# Thickness lag and rate overshoot of a film grown from islands

A film that starts as separate islands has a mean thickness below the island radius. After coalescence this lag shrinks toward zero, so the mean thickness must grow faster than the islands' radius for a while. The problems below derive both statements and apply them to a thickness monitor during ruthenium deposition on oxide.

**Premises**

- At $t=0$ point nuclei appear on a flat substrate, independently and uniformly at random (a Poisson process), with $N$ nuclei per area. No nuclei appear later.
- Each nucleus grows as a hemisphere of radius $R=vt$ centred on the substrate, with constant $v$. The film is the union of the hemispheres.
- Bare substrate collects no deposit, and the film has no pores.
- The substrate is large, so an area average equals a probability average.

**Notation**

- $h$ is the local film height, with $h=0$ on bare substrate. Its average $\bar h$ is the film volume per substrate area.
- The lag is $\Delta=R-\bar h$.
- The length scale is $\ell=1/\sqrt{\pi N}$, the time scale is $\tau=\ell/v$, and $x=R/\ell=t/\tau$.
- The Dawson function is $F(x)=e^{-x^2}\int_0^x e^{s^2}\,ds$.

## Problem 1: How is the height distributed?

Find the probability that the film height at a given substrate point is at most $z$, for $0\le z<R$. What fraction of the substrate is bare?

**Solution.** A nucleus at lateral distance $r<R$ puts film up to the height $\sqrt{R^2-r^2}$ above the point. The union of hemispheres reaches higher than $z$ if at least one nucleus satisfies

$$\sqrt{R^2-r^2}>z \quad\Longleftrightarrow\quad r<\sqrt{R^2-z^2}.$$

Hence $h\le z$ means that a disc of area $\pi(R^2-z^2)$ contains no nucleus. For a Poisson process, an area $A$ is empty with probability $e^{-NA}$, so

$$P(h\le z)=e^{-\pi N(R^2-z^2)} .$$

Setting $z=0$ gives the bare fraction $e^{-\pi N R^2}=e^{-x^2}$. For $0<z<R$ the height has the probability density

$$p(z)=2\pi N z\,e^{-\pi N(R^2-z^2)} .$$

## Problem 2: What is the mean thickness?

Calculate $\bar h$ and check it against isolated islands at small $R$.

**Solution.** The mean of a non-negative quantity is the integral of the probability that it exceeds $z$. Since $h$ cannot exceed $R$,

$$\bar h=\int_0^R\left[1-e^{-\pi N(R^2-z^2)}\right]dz .$$

The first term gives $R$. In the second, substitute $z=\ell s$:

$$\int_0^R e^{-\pi N(R^2-z^2)}\,dz=\ell\,e^{-x^2}\int_0^x e^{s^2}\,ds=\ell F(x).$$

Therefore

$$\boxed{\;\bar h=R-\frac{F(\sqrt{\pi N}\,R)}{\sqrt{\pi N}}\;},\qquad \Delta=\ell F(x).$$

For small $x$, expand the exponential to first order:

$$F(x)\approx\int_0^x\left[1-(x^2-s^2)\right]ds=x-\tfrac23x^3 .$$

This gives $\bar h\approx\tfrac23\ell x^3=N\cdot\tfrac23\pi R^3$, which is the number of islands per area times the volume of one hemisphere.

## Problem 3: How does the lag vanish?

Find the two leading terms of $\Delta$ at large $R$, and explain the first one geometrically.

**Solution.** Write $A(x)=\int_0^x e^{s^2}ds$, so that $F=e^{-x^2}A$. Consider the ratio

$$q(x)=\frac{A(x)-e^{x^2}/(2x)}{e^{x^2}/(4x^3)} .$$

The denominator grows without bound, so l'Hôpital's rule applies if the ratio of derivatives has a limit. The derivative of the numerator is

$$e^{x^2}-\left(e^{x^2}-\frac{e^{x^2}}{2x^2}\right)=\frac{e^{x^2}}{2x^2},$$

and that of the denominator is $e^{x^2}\left(\frac{1}{2x^2}-\frac{3}{4x^4}\right)$. Their ratio is $1/(1-\frac{3}{2x^2})$, which tends to 1. Thus $q\to1$, and

$$F(x)=\frac1{2x}+\frac1{4x^3}+o(x^{-3}).$$

Multiplying by $\ell$ and inserting $x=R/\ell$ gives

$$\boxed{\;\Delta=\frac{1}{2\pi N R}+\frac{1}{4\pi^2N^2R^3}+o(R^{-3})\;}$$

For the geometry, let $r$ be the distance from a substrate point to its nearest nucleus. When $R\gg r$, the film there lies below the height $R$ by

$$R-\sqrt{R^2-r^2}\approx\frac{r^2}{2R}.$$

The density of $r$ is $2\pi N r\,e^{-\pi N r^2}$, so the mean of $r^2$ is $1/(\pi N)$. The mean depth is then $1/(2\pi N R)$, the leading term. The lag vanishes because spherical caps become flatter as their radius grows while the spacing of their centres stays fixed.

## Problem 4: Why must the rate overshoot?

Find $d\bar h/dt$. Show that it crosses $v$ once, stays above $v$ afterwards and returns to $v$. Relate it to the surface area of the film.

**Solution.** Differentiating the definition of $F$ gives $F'=1-2xF$. Since $\bar h=\ell(x-F)$ and $dx/dt=v/\ell$,

$$\boxed{\;\frac{d\bar h}{dt}=v\,(1-F')=v\,g(x),\qquad g(x)=2xF(x)\;}$$

The rate exceeds $v$ where $F$ decreases, that is, where the lag shrinks.

*One crossing.* $F$ is positive for $x>0$, starts at zero and returns to zero at large $x$, so it has a maximum. At any stationary point $F'=0$, and

$$F''=-2F-2xF'=-2F<0 .$$

Every stationary point is therefore a maximum. Two maxima would need a minimum between them, so there is one stationary point, $x_1$. The rate is below $v$ for $x<x_1$ and above $v$ for $x>x_1$. Solving $2xF=1$ numerically gives $x_1=$ 0.924, where the bare fraction is still 0.426. The overshoot thus begins before the substrate is fully covered.

*Return.* Problem 3 gives $g=1+\frac1{2x^2}+o(x^{-2})$, so the late excess rate is

$$\frac{d\bar h}{dt}-v\approx\frac{v}{2x^2}=\frac{v}{2\pi N R^2}.$$

*Balance.* The excess over $v$, integrated from the crossing time $t_1=x_1\tau$ onward, is

$$\int_{t_1}^{\infty}\left(\frac{d\bar h}{dt}-v\right)dt=\Delta(t_1)-0=\ell F(x_1).$$

The overshoot repays the largest lag in full.

*Surface area.* At fixed $r$, the height $z=\sqrt{v^2t^2-r^2}$ rises at the speed $vR/z$. The factor $R/z$ is also the area of a tilted surface element divided by its projection on the substrate. Averaging over the substrate, where bare points contribute zero, gives

$$\int_0^R\frac{vR}{z}\,p(z)\,dz=2\pi N R\,v\,e^{-\pi N R^2}\int_0^R e^{\pi N z^2}dz=2xF\,v .$$

Newly covered substrate enters with height zero and adds no separate term. Hence $g$ is the exposed film area per substrate area. The rate exceeds $v$ when the bumpy film has more surface than the flat substrate beneath it, and it returns to $v$ as the film flattens.

## Problem 5: How high is the peak?

Find the largest deposition rate and the value $x_p$ at which it occurs.

**Solution.** From $g=2xF$ and $F'=1-2xF$,

$$g'=2x-g\left(2x-\frac1x\right).$$

At a stationary point,

$$g=\frac{2x^2}{2x^2-1},\qquad\text{equivalently}\qquad F=\frac{x}{2x^2-1}.$$

Because $g>0$, such a point has $2x^2>1$. Differentiating once more and using $g'=0$,

$$g''=2-g\left(2+\frac1{x^2}\right)=-\frac{4}{2x^2-1}<0 .$$

Every stationary point is again a maximum, so there is at most one. One exists, because $g$ starts at zero, exceeds 1 and tends back to 1. The numerical root and the peak rate are

- $x_p=$ 1.502
- $g_p=2x_p^2/(2x_p^2-1)=$ 1.285

The peak rate exceeds $v$ by 28.5 %. This percentage contains neither $N$ nor $v$. The nucleus density helps to set the time of the peak, $t_p=x_p/(v\sqrt{\pi N})$, and leaves its relative height unchanged.

The deposition rate divided by $v$ is plotted against $x=R/\ell$, so one curve serves every $N$ and $v$. It rises from zero, crosses 1 at $x_1=$ 0.924, where the lag is largest, and peaks at $x_p=$ 1.50. The return toward 1 is much slower than the rise.

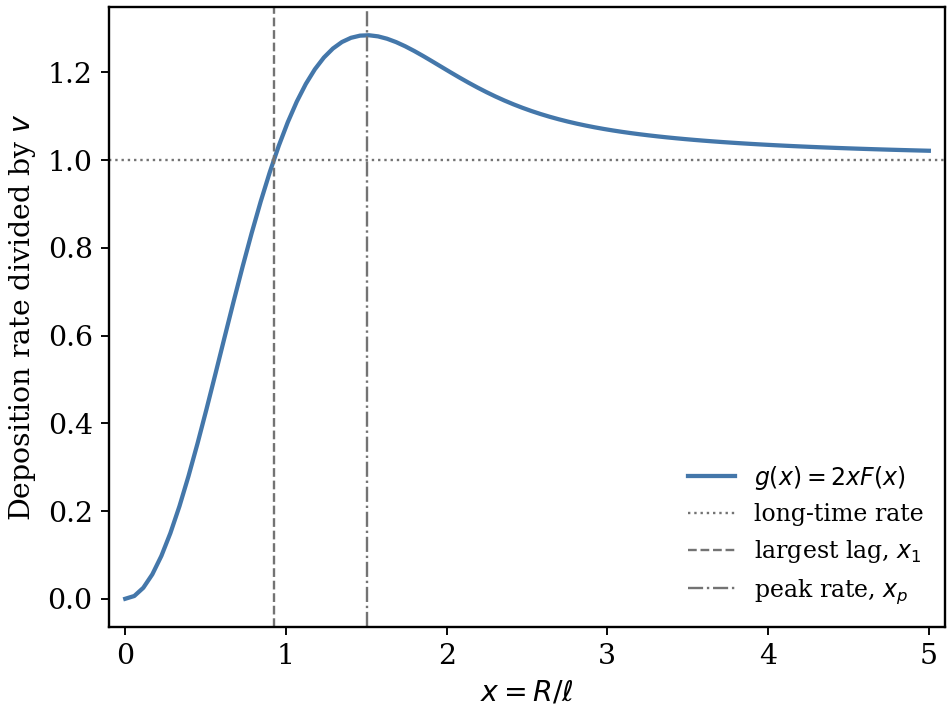

| Stage | $x=R/\ell$ | Bare fraction $e^{-x^2}$ | Lag $\Delta/\ell$ | Rate divided by $v$ |
|---|---|---|---|---|
| Largest lag | 0.924 | 0.426 | 0.541 | 1 |
| Peak rate | 1.50 | 0.105 | 0.428 | 1.28 |
| Later | 3 | 1.23 × 10⁻⁴ | 0.178 | 1.07 |
| Later still | 5 | 1.39 × 10⁻¹¹ | 0.102 | 1.02 |

## Problem 6: What delay does a straight line suggest?

Draw the tangent to $\bar h(t)$ at time $t$ and extend it back to zero thickness. It meets the time axis at $t_0$. Find $t_0$ for the tangent at the peak rate and for a late tangent.

**Solution.** The tangent gives $t_0=t-\bar h/(d\bar h/dt)$. In units of $\tau$,

$$\frac{t_0}{\tau}=x-\frac{x-F}{2xF}=x+\frac1{2x}-\frac1{2F}.$$

At the peak, Problem 5 gives $1/(2F)=x_p-1/(2x_p)$, so

$$\boxed{\;\frac{t_0}{\tau}=\frac1{x_p},\qquad \frac{t_0}{t_p}=\frac1{x_p^2}\;}$$

The ratio $t_0/t_p$ equals 0.443. The line suggests a nucleation delay although every nucleus was present at $t=0$.

At late times Problem 3 gives $1/(2F)=x-1/(2x)+o(1/x)$, hence $t_0/\tau\approx1/x$. This apparent delay tends to zero. To leading order it is twice the lag expressed as a time, since $\Delta/v\approx\tau/(2x)$.

The ratio $t_0/t_p$ also tests the premises. Both times come from the same thickness trace, and a noise-free trace with another ratio contradicts at least one premise.

## Problem 7: When should the ruthenium deposition stop?

A model ruthenium film grows on oxide under the premises above. The in-situ monitor measures deposited mass per substrate area and divides it by the film density, taken to be the same for islands and closed film. Its reading is therefore $\bar h$. The clock starts at nucleation.

The trace of this model run shows its largest slope, $G_p=$ 0.05 nm/s, at $t_p=$ 200 s. The target mean thickness is $H=$ 20 nm.

1. Find $v$ and $N$.
2. An operator takes the peak slope as the steady rate and extrapolates to the target. What thickness results?
3. Find the correct stop time.

**Solution, part 1.** The peak slope is $G_p=g_pv$, so

$$v=\frac{G_p}{g_p},\qquad \ell=\frac{vt_p}{x_p},\qquad N=\frac1{\pi\ell^2}.$$

The results are

- $v=$ 0.0389 nm/s
- $\ell=$ 5.18 nm
- $N=$ 1.19 × 10¹² cm⁻²

At the peak the island radius is 7.78 nm, while the monitor reads 5.57 nm.

**Solution, part 2.** The peak tangent meets the time axis at $t_0=t_p/x_p^2=$ 88.7 s. The operator therefore stops at

$$t_s=t_0+\frac{H}{G_p},$$

which is 489 s. The thickness at that moment follows from Problem 2:

$$\bar h(t_s)=vt_s-\ell F(vt_s/\ell).$$

It is 18.3 nm, so the film is 1.72 nm too thin. The extrapolation carries the temporary overshoot forward, while the model rate falls back toward $v$.

**Solution, part 3.** The correct stop requires $x-F(x)=H/\ell$. The numerical root is $x_e=$ 3.99, and the stop time is $t_e=x_e\ell/v=$ 531 s. This is 42.5 s later than the operator's choice.

The leading late lag gives a closed form. Setting $R-\ell^2/(2R)=H$ and taking the positive root,

$$R=\frac{H+\sqrt{H^2+2\ell^2}}2,\qquad t=\frac Rv .$$

This yields 531 s. At the correct stop time the remaining lag is 0.672 nm, and the deposition rate still exceeds $v$ by 3.50 %.

For this model run, the time and height of the slope's peak supply both the long-time rate and the nucleus density, and the lag formula converts them into a stop time.